# Cubic warping of acceptor levels: splitting and shift

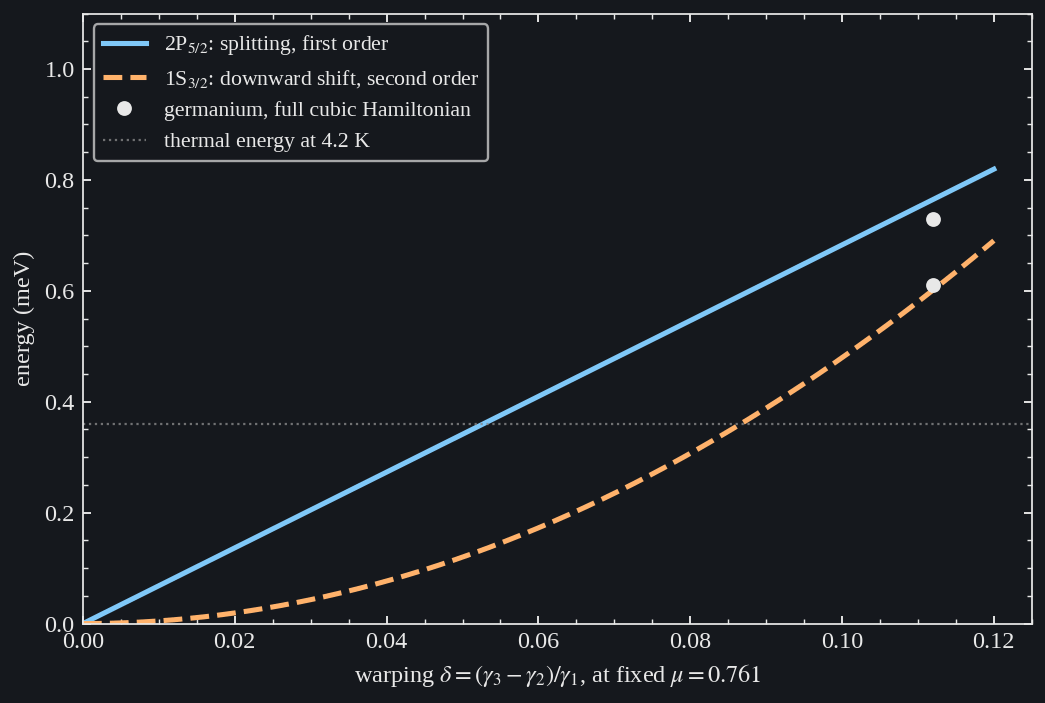

**Figure 1.** Effect of valence-band warping on two levels of a hole bound to an isolated point-charge acceptor, in a four-band effective-mass model without strain. The Luttinger parameters $\gamma_1,\gamma_2,\gamma_3$ set the band curvatures; $\mu=(4\gamma_2+6\gamma_3)/(5\gamma_1)$ measures the spherical part of the spin–orbit-coupled kinetic energy. Curves: leading-order splitting of 2P$_{5/2}$ (solid) and lowering of the ground level 1S$_{3/2}$ (dashed), with the energy unit of germanium throughout. White points: the same two quantities from the full cubic Hamiltonian, with rough typical germanium parameters. Dotted: $k_BT$ at 4.2 K.

Weak warping acts almost entirely on the excited level. The solid line leaves the origin with a finite slope, the dashed curve with none. Warping is a rank-4 perturbation: the six 2P$_{5/2}$ states can respond to it at first order, whereas a quartet of total angular momentum 3/2 carries no operator above rank 3. The ground level therefore responds only from second order on. Even then it shifts without splitting, because the cubic rotations mix its four states so thoroughly that no subset can be set apart in energy. At $\delta=0.04$ the curves read about 0.08 and 0.27 meV, a shift-to-splitting ratio of 0.3. Since one quantity is quadratic and the other linear, this ratio grows as roughly $7\delta$. The shift is thus below a tenth of the splitting for $\delta\lesssim0.014$, but the right-hand ends of the curves show that it is no small correction at $\delta=0.12$. The dotted line sets a second scale, for the splitting alone: to the right of its crossing with the solid line, the two 2P$_{5/2}$ components lie more than $k_BT$ apart.

In germanium both effects matter, though not equally for each level. Dividing the lower white point by the ground-state binding energy, 10.1 meV, gives 6%; dividing the upper one by the 2.4 meV binding energy of the unwarped 2P$_{5/2}$ level gives 30%. The upper point lies only slightly below the first-order line, yet higher orders are not weak there: they deepen both components by between 0.1 and 0.2 meV, and most of this common motion cancels in the splitting. The splitting is also the safer prediction. Coupling to the split-off band, omitted here, deepens the ground level by a further 0.5 meV, comparable with the warping shift itself, but changes the 2P$_{5/2}$ splitting by only about 0.02 meV.